Dear colleague,

A diffusivity taken from the end points of $N$ independent kinetic Monte Carlo trajectories in $d$ dimensions has the relative standard error $\sqrt{2/(dN)}$ when the displacements are isotropic and Gaussian. The duration of the trajectories does not appear in this expression. For the jump process defined below, the expression is the limit of long trajectories, and a finite duration adds a positive term that I shall also derive.

## Premises and conventions

Angle brackets denote the expectation over all possible trajectories, and $\operatorname{Var}X=\langle X^2\rangle-\langle X\rangle^2$. The letter $d$ stands for the number of dimensions throughout, and Greek indices label Cartesian components. I make three assumptions.

1. **Clock.** The defect leaves every site with the same total rate $w$. The waiting times between jumps are independent and exponentially distributed with mean $1/w$, so the jumps form a Poisson process.

2. **Jumps.** The $j$th jump vector is $\mathbf s_j=\eta^{\,j-1}\mathbf u_j$. The vectors $\mathbf u_j$ are drawn from one distribution, independently of each other and of the clock. They have the fixed length $a$, zero mean and isotropic second moments. The sign is $\eta=+1$ if all sites offer the same jumps, and $\eta=-1$ if the defect alternates between two sublattices whose jump vectors are opposite.

3. **Sampling.** There are $N$ mutually independent trajectories, each stopped at the same prescribed time $t$. The displacement $\mathbf R$ of a trajectory is the vector sum of its jumps, without any folding back into a periodic simulation cell.

For either sign $\eta$, the second premise gives

$$\langle s_{j\alpha}\rangle=0,\qquad \langle s_{j\alpha}s_{j\beta}\rangle=\frac{a^2}{d}\,\delta_{\alpha\beta}. \tag{1}$$

The factor $1/d$ follows from isotropy, because the $d$ equal diagonal elements must add up to $a^2$.

By the first premise, the number $m$ of jumps made up to time $t$ has the Poisson distribution $e^{-n}n^m/m!$, where $n=wt$. Multiplying this by $m$ or by $m(m-1)$, cancelling against the factorial and shifting the summation index gives

$$\langle m\rangle=n,\qquad \langle m(m-1)\rangle=n^2,\qquad \langle m^2\rangle=n^2+n. \tag{2}$$

## The diffusivity and its estimator

For a trajectory with $m$ jumps, squaring $\mathbf R=\sum_j\mathbf s_j$ gives

$$R^2=ma^2+2S,\qquad S=\sum_{j<l}\mathbf s_j\cdot\mathbf s_l. \tag{3}$$

Each term of $S$ is a product of two independent vectors of zero mean, so $S$ averages to zero at any fixed $m$. Averaging next over $m$ leaves $\langle R^2\rangle=na^2=wa^2t$. I define the diffusivity by the Einstein relation, and obtain

$$\langle R^2\rangle=2d\,Dt,\qquad D=\frac{wa^2}{2d}. \tag{4}$$

Your simulation supplies $N$ displacements $\mathbf R_1,\dots,\mathbf R_N$ in place of the expectation. Replacing $\langle R^2\rangle$ by the sample mean gives the estimator

$$\hat D=\frac{1}{2d\,tN}\sum_{i=1}^{N}R_i^2. \tag{5}$$

By (4), $\langle\hat D\rangle=D$ for every $N$ and $t$, so the estimator is unbiased. Its standard error is the standard deviation of $\hat D$ over repetitions of the whole set of $N$ trajectories, and I write the relative standard error as $\varepsilon=\sqrt{\operatorname{Var}\hat D}/D$.

The trajectories are independent, so all covariances between different $R_i^2$ vanish, and the variance of the sum in (5) is $N$ times that of one term:

$$\operatorname{Var}\hat D=\frac{N\operatorname{Var}(R^2)}{(2d\,tN)^2}=\frac{\operatorname{Var}(R^2)}{N\,(2d\,t)^2}.$$

Dividing by $D^2=\langle R^2\rangle^2/(2d\,t)^2$ gives

$$\varepsilon^2=\frac1N\,\frac{\operatorname{Var}(R^2)}{\langle R^2\rangle^2}. \tag{6}$$

The error of the ensemble is thus fixed by the second and fourth moments of the displacement in a single trajectory.

## Long trajectories have Gaussian displacements

Let $\sigma^2=2Dt=na^2/d$, which is the variance of one component of $\mathbf R$. Expanding the exponential and using (1), the characteristic function of one jump is

$$\langle e^{i\mathbf k\cdot\mathbf s_j}\rangle=1-\frac{k^2a^2}{2d}+r_j,\qquad |r_j|\le\frac{(ka)^3}{6},$$

where the bound is Taylor's remainder for a vector of length $a$. To follow the scaled displacement $\mathbf R/\sigma$, put $\mathbf k=\mathbf q/\sigma$ and hold $\mathbf q$ fixed. Then $k^2a^2=q^2d/n$, and each jump contributes the factor $1-q^2/(2n)+O(n^{-3/2})$.

The jumps are independent, so at fixed $m$ their characteristic functions multiply. With a subscript $m$ marking an average at fixed jump number,

$$\ln\langle e^{i\mathbf q\cdot\mathbf R/\sigma}\rangle_m=-\frac{m}{n}\,\frac{q^2}{2}+O\!\left(m\,n^{-3/2}\right).$$

By (2), the ratio $m/n$ has mean 1 and variance $1/n$, so Chebyshev's inequality makes it tend to 1 in probability as $n\to\infty$. A characteristic function is bounded by 1 in modulus, which allows the limit to be taken inside the average over $m$. The limit is $e^{-q^2/2}$. By Lévy's continuity theorem, $\mathbf R/\sigma$ then tends in distribution to a vector of $d$ independent standard normal variables. In unscaled form, the limiting density is

$$p(\mathbf R,t)=\frac{1}{(4\pi Dt)^{d/2}}\exp\!\left(-\frac{R^2}{4Dt}\right). \tag{7}$$

Differentiation shows that this density obeys $\partial p/\partial t=D\nabla^2p$. The $D$ defined in (4) is therefore the coefficient in Fick's second law for these walkers.

## The error for Gaussian displacements

In this section and the next I take (7) as the distribution of each displacement. It factorises into $d$ identical densities, one for each component $x$:

$$g(x)=\frac{1}{\sqrt{2\pi\sigma^2}}\,e^{-x^2/(2\sigma^2)}.$$

Since $x\,g(x)=-\sigma^2g'(x)$ and $g$ decays faster than any power, an integration by parts gives

$$\langle x^4\rangle=-\sigma^2\int_{-\infty}^{\infty}x^3g'(x)\,dx=3\sigma^2\langle x^2\rangle=3\sigma^4.$$

Hence $\operatorname{Var}(x^2)=3\sigma^4-\sigma^4=2\sigma^4$. The square $R^2$ is a sum of $d$ independent terms of this kind, so their means add and their variances add:

$$\langle R^2\rangle=d\,\sigma^2,\qquad \operatorname{Var}(R^2)=2d\,\sigma^4. \tag{8}$$

The ratio required in (6) is $2d\,\sigma^4/(d^2\sigma^4)=2/d$. Writing $\varepsilon_\infty$ for the relative standard error in the Gaussian limit, we have

$$\boxed{\;\varepsilon_\infty=\sqrt{\frac{2}{dN}}\;} \tag{9}$$

The time entered (8) through $\sigma^2=2Dt$, and it has cancelled together with $D$. Doubling the duration doubles the mean of $R^2$, but it also doubles the standard deviation of $R^2$. Each end point contributes $d$ independent Gaussian numbers however far the defect has travelled, and (9) depends on the total count $dN$ of these numbers. Halving the error therefore takes four times as many trajectories. If you use a single Cartesian component of a three-dimensional walk, you must set $d=1$ in (5) and (9), and the error grows by the factor $\sqrt3$.

## Confidence limits and the best use of the end points

The whole distribution of the estimator follows from the same premise. Let $Y=\hat D/D$, and let $z_{i\alpha}=R_{i\alpha}/\sigma$ be the $dN$ independent standard normal variables. Equation (5) becomes

$$Y=\frac{1}{dN}\sum_{i,\alpha}z_{i\alpha}^2.$$

For one such variable and $c\ge0$, the Gaussian integral gives $\langle e^{-cz^2}\rangle=(1+2c)^{-1/2}$. Taking $c=\lambda/(dN)$ and multiplying the $dN$ independent factors yields the Laplace transform

$$\langle e^{-\lambda Y}\rangle=\left(1+\frac{\lambda}{\kappa}\right)^{-\kappa},\qquad \kappa=\frac{dN}{2}.$$

Euler's integral, $\int_0^\infty y^{\kappa-1}e^{-(\kappa+\lambda)y}\,dy=\Gamma(\kappa)/(\kappa+\lambda)^\kappa$, shows that this is the transform of

$$f(y)=\frac{\kappa^\kappa}{\Gamma(\kappa)}\,y^{\kappa-1}e^{-\kappa y},\qquad y>0, \tag{10}$$

with $\Gamma$ the gamma function. A Laplace transform determines a distribution uniquely, so $f$ is the density of $Y$; equivalently, $dN\,Y$ has the chi-squared distribution with $dN$ degrees of freedom. Its mean is $\langle Y\rangle=1$ and its variance is $\operatorname{Var}Y=1/\kappa$, in agreement with (9).

For a confidence level $P$, define $y_-$ and $y_+$ by equal tail probabilities:

$$\int_0^{y_-}f(y)\,dy=\int_{y_+}^{\infty}f(y)\,dy=\frac{1-P}{2}.$$

The event $y_-\le\hat D/D\le y_+$ has probability $P$. Solving its two inequalities for $D$ gives the interval

$$\frac{\hat D}{y_+}\le D\le\frac{\hat D}{y_-}, \tag{11}$$

which covers the true diffusivity in a fraction $P$ of repetitions. Neither $D$ nor $t$ occurs in (10), so you can compute the two factors before running a trajectory.

No other unbiased treatment of the same Gaussian end points has a smaller variance. To see this, form their log-likelihood from (7),

$$\ln L=-\frac{dN}{2}\ln(4\pi Dt)-\frac{1}{4Dt}\sum_iR_i^2,$$

and differentiate it, using (5) to eliminate the sum:

$$\frac{\partial\ln L}{\partial D}=\frac{dN}{2D^2}\,(\hat D-D).$$

The derivative changes from positive to negative at $D=\hat D$, so (5) is the maximum-likelihood estimator. The Fisher information is the variance of this derivative, which by (9) equals $[dN/(2D^2)]^2\cdot2D^2/(dN)=dN/(2D^2)$. The density (7) is smooth in $D$ and its support does not depend on $D$, so the Cramér–Rao inequality applies. It bounds the variance of any unbiased estimator from below by the inverse information, $2D^2/(dN)$, and $\hat D$ attains this bound.

## Trajectories of finite length

Convergence in distribution does not by itself imply convergence of the fourth moment. I therefore return to the three premises and compute that moment at finite $n$, without using (7).

Squaring (3) and averaging at fixed $m$ removes the term linear in $S$:

$$\langle R^4\rangle_m=m^2a^4+4\langle S^2\rangle_m.$$

The square $S^2$ is a sum of products of two scalar products. If the two pairs of jumps differ, at least one jump occurs just once in the product. That jump is independent of the others and has zero mean, so the product averages to zero. There remain the $m(m-1)/2$ terms in which a pair is multiplied by itself, and (1) gives for each of them

$$\langle(\mathbf s_j\cdot\mathbf s_l)^2\rangle=\sum_{\alpha,\beta}\langle s_{j\alpha}s_{j\beta}\rangle\langle s_{l\alpha}s_{l\beta}\rangle=d\left(\frac{a^2}{d}\right)^2=\frac{a^4}{d}.$$

Collecting these terms,

$$\langle R^4\rangle_m=a^4\left[m^2+\frac{2}{d}\,m(m-1)\right].$$

The average over $m$ with (2) is $\langle R^4\rangle=a^4(n^2+n+2n^2/d)$. Subtracting $\langle R^2\rangle^2=n^2a^4$ leaves

$$\operatorname{Var}(R^2)=a^4\left(\frac{2n^2}{d}+n\right).$$

The first term comes from the random directions of the jumps, and the second from the fluctuation of their number. Inserting this variance in (6) gives

$$\varepsilon=\sqrt{\frac1N\left(\frac2d+\frac1n\right)}=\varepsilon_\infty\sqrt{1+\frac{d}{2n}}. \tag{12}$$

Under the three premises, this holds for every $n>0$. The error falls monotonically with duration and approaches (9) from above. Since $\sqrt{1+x}\le1+x/2$,

$$0<\frac{\varepsilon}{\varepsilon_\infty}-1\le\frac{d}{4n}. \tag{13}$$

This gives the word "long" a quantitative meaning: the error exceeds (9) by no more than a fraction $\delta$ once the mean number of jumps per trajectory reaches $d/(4\delta)$.

## Using intermediate positions

A longer run does reduce the error if you record positions along the way. Divide each trajectory into $K$ consecutive, non-overlapping intervals of duration $t/K$, with displacements $\Delta\mathbf R_{ib}$ for $b=1,\dots,K$, and form

$$\hat D_K=\frac{1}{2d\,tN}\sum_{i=1}^{N}\sum_{b=1}^{K}|\Delta\mathbf R_{ib}|^2.$$

A Poisson process has independent counts in disjoint intervals, and each interval uses its own vectors $\mathbf u_j$. The sublattice on which an interval starts affects the overall sign of its displacement, and this sign disappears on squaring. The $NK$ squared displacements are therefore independent and identically distributed, each with mean jump number $n/K$.

Thus $\hat D_K$ is the estimator (5) with $N$ replaced by $NK$ and $t$ by $t/K$. It is unbiased, and (12) gives its relative standard error:

$$\varepsilon_K=\sqrt{\frac{2}{dNK}+\frac{1}{Nn}}. \tag{14}$$

As $K\to\infty$, this decreases to $1/\sqrt{Nn}$, which is the relative standard deviation of the total number of jumps in all trajectories. The gain is compatible with the Cramér–Rao bound above, because that bound concerned estimators built from the $N$ end points. Equation (14) rests on the independence of successive jumps and waiting times laid down in the first two premises.

## A model self-interstitial in germanium

Take $N$ = 200 trajectories in $d$ = 3 dimensions, at a temperature $T$ = 900 K, each of duration $t$ = 100 ns. I model the self-interstitial as a walker on an assumed diamond network of interstitial sites. From one sublattice it jumps with equal probability along the four vectors

$$\frac{a}{\sqrt3}(1,1,1),\quad\frac{a}{\sqrt3}(1,-1,-1),\quad\frac{a}{\sqrt3}(-1,1,-1),\quad\frac{a}{\sqrt3}(-1,-1,1),$$

and from the other along their negatives, so that $\eta=-1$. The four vectors sum to zero, every squared component equals $a^2/3$, and the products of two different components cancel in the sum over the four. The second premise and (1) are therefore satisfied.

For the total rate over the four paths I assume the Arrhenius form

$$w=4\nu\,e^{-E_m/(k_BT)},$$

with an assumed migration barrier $E_m$ = 0.6 eV, and I assume a jump length $a$ = 0.25 nm. I further assume that the attempt frequency is the Debye frequency, $\nu=k_B\Theta_D/h$, where $k_B$ and $h$ are the Boltzmann and Planck constants. The compiled Debye temperature of germanium is $\Theta_D$ = 373 K (Råsander 2015), which gives $\nu$ = 7.77 × 10¹² s$^{-1}$. The rate and diffusivity that follow belong to this model and are not measured properties of germanium.

The total rate is $w$ = 1.36 × 10¹⁰ s$^{-1}$. A trajectory contains on average $n$ = 1358 jumps and has a root-mean-square displacement $a\sqrt n$ = 9.21 nm. Equation (4) gives $D$ = 1.41 × 10⁻⁶ cm²/s.

Equation (9), which contains none of the assumed rate or length parameters, gives $\varepsilon_\infty$ = 5.774 %. The corresponding standard error of the model diffusivity is 8.2 × 10⁻⁸ cm²/s. In the Gaussian limit there are $dN$ = 600 degrees of freedom, and at a confidence level of 95 % the interval (11) runs from 0.896 to 1.124 times your estimate $\hat D$.

Equation (12) gives the following errors for the same 200 trajectories stopped at different times.

| Duration $t$ (ns) | Mean number of jumps $n$ | Relative standard error $\varepsilon$ (%) |
|---|---|---|
| 0.1 | 1.358 | 8.376 |
| 1 | 13.58 | 6.084 |
| 100 | 1358 | 5.777 |
| 10000 | 1.358 × 10⁵ | 5.774 |

At 100 ns, the bound (13) places the error within 0.055 % of its limiting value. Extending every trajectory to 10000 ns multiplies the mean number of jumps by 100 and leaves an error of 5.77 %. The same number of jumps spent on 100 times as many trajectories of the original duration gives 0.578 %.

To reach a relative standard error of 1 % from end points at 100 ns, equation (12) requires 6675 trajectories. By (14), you reach the same target with your original 200 trajectories if you divide each into $K$ = 35 intervals, which gives $\varepsilon_K$ = 0.995 %.

The end-point error levels off at $\varepsilon_\infty$ = 5.77 % once a trajectory contains more than a few jumps, as the plot of (12) and (14) against duration shows for $N$ = 200 and $d$ = 3 at the model rate $w$ = 1.36 × 10¹⁰ s$^{-1}$. With $K$ = 35 intervals, the error follows the limit $1/\sqrt{Nn}$ further down and settles on a plateau lower by the factor $\sqrt K$. Each of these two curves bends near $n=dK/2$, where the two terms in (14) are equal, so at 100 ns a longer run would gain little without more intervals or more trajectories.

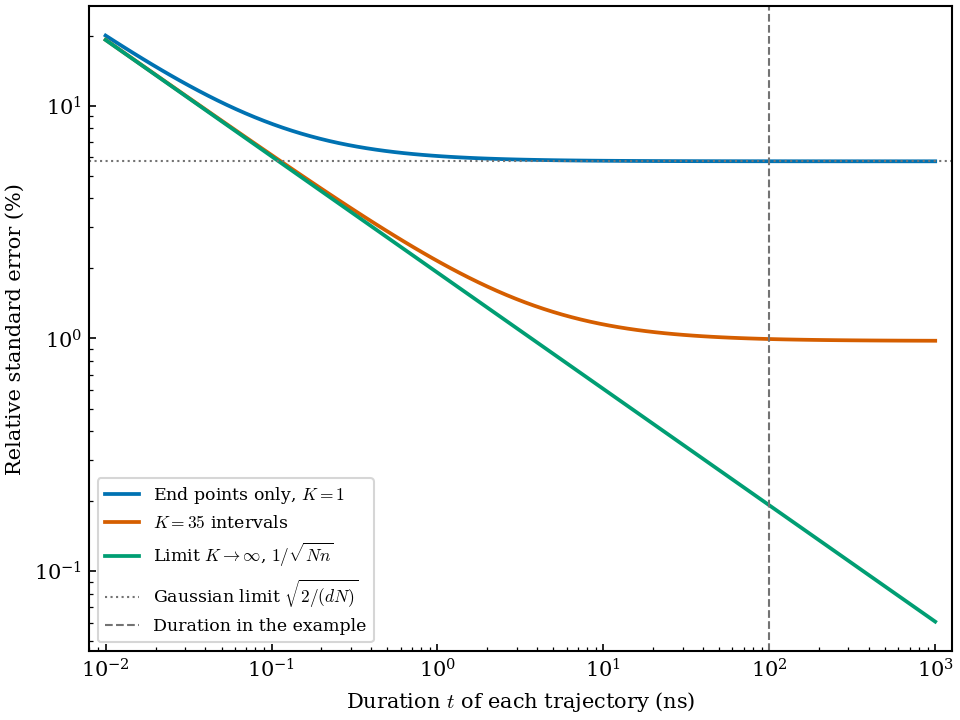

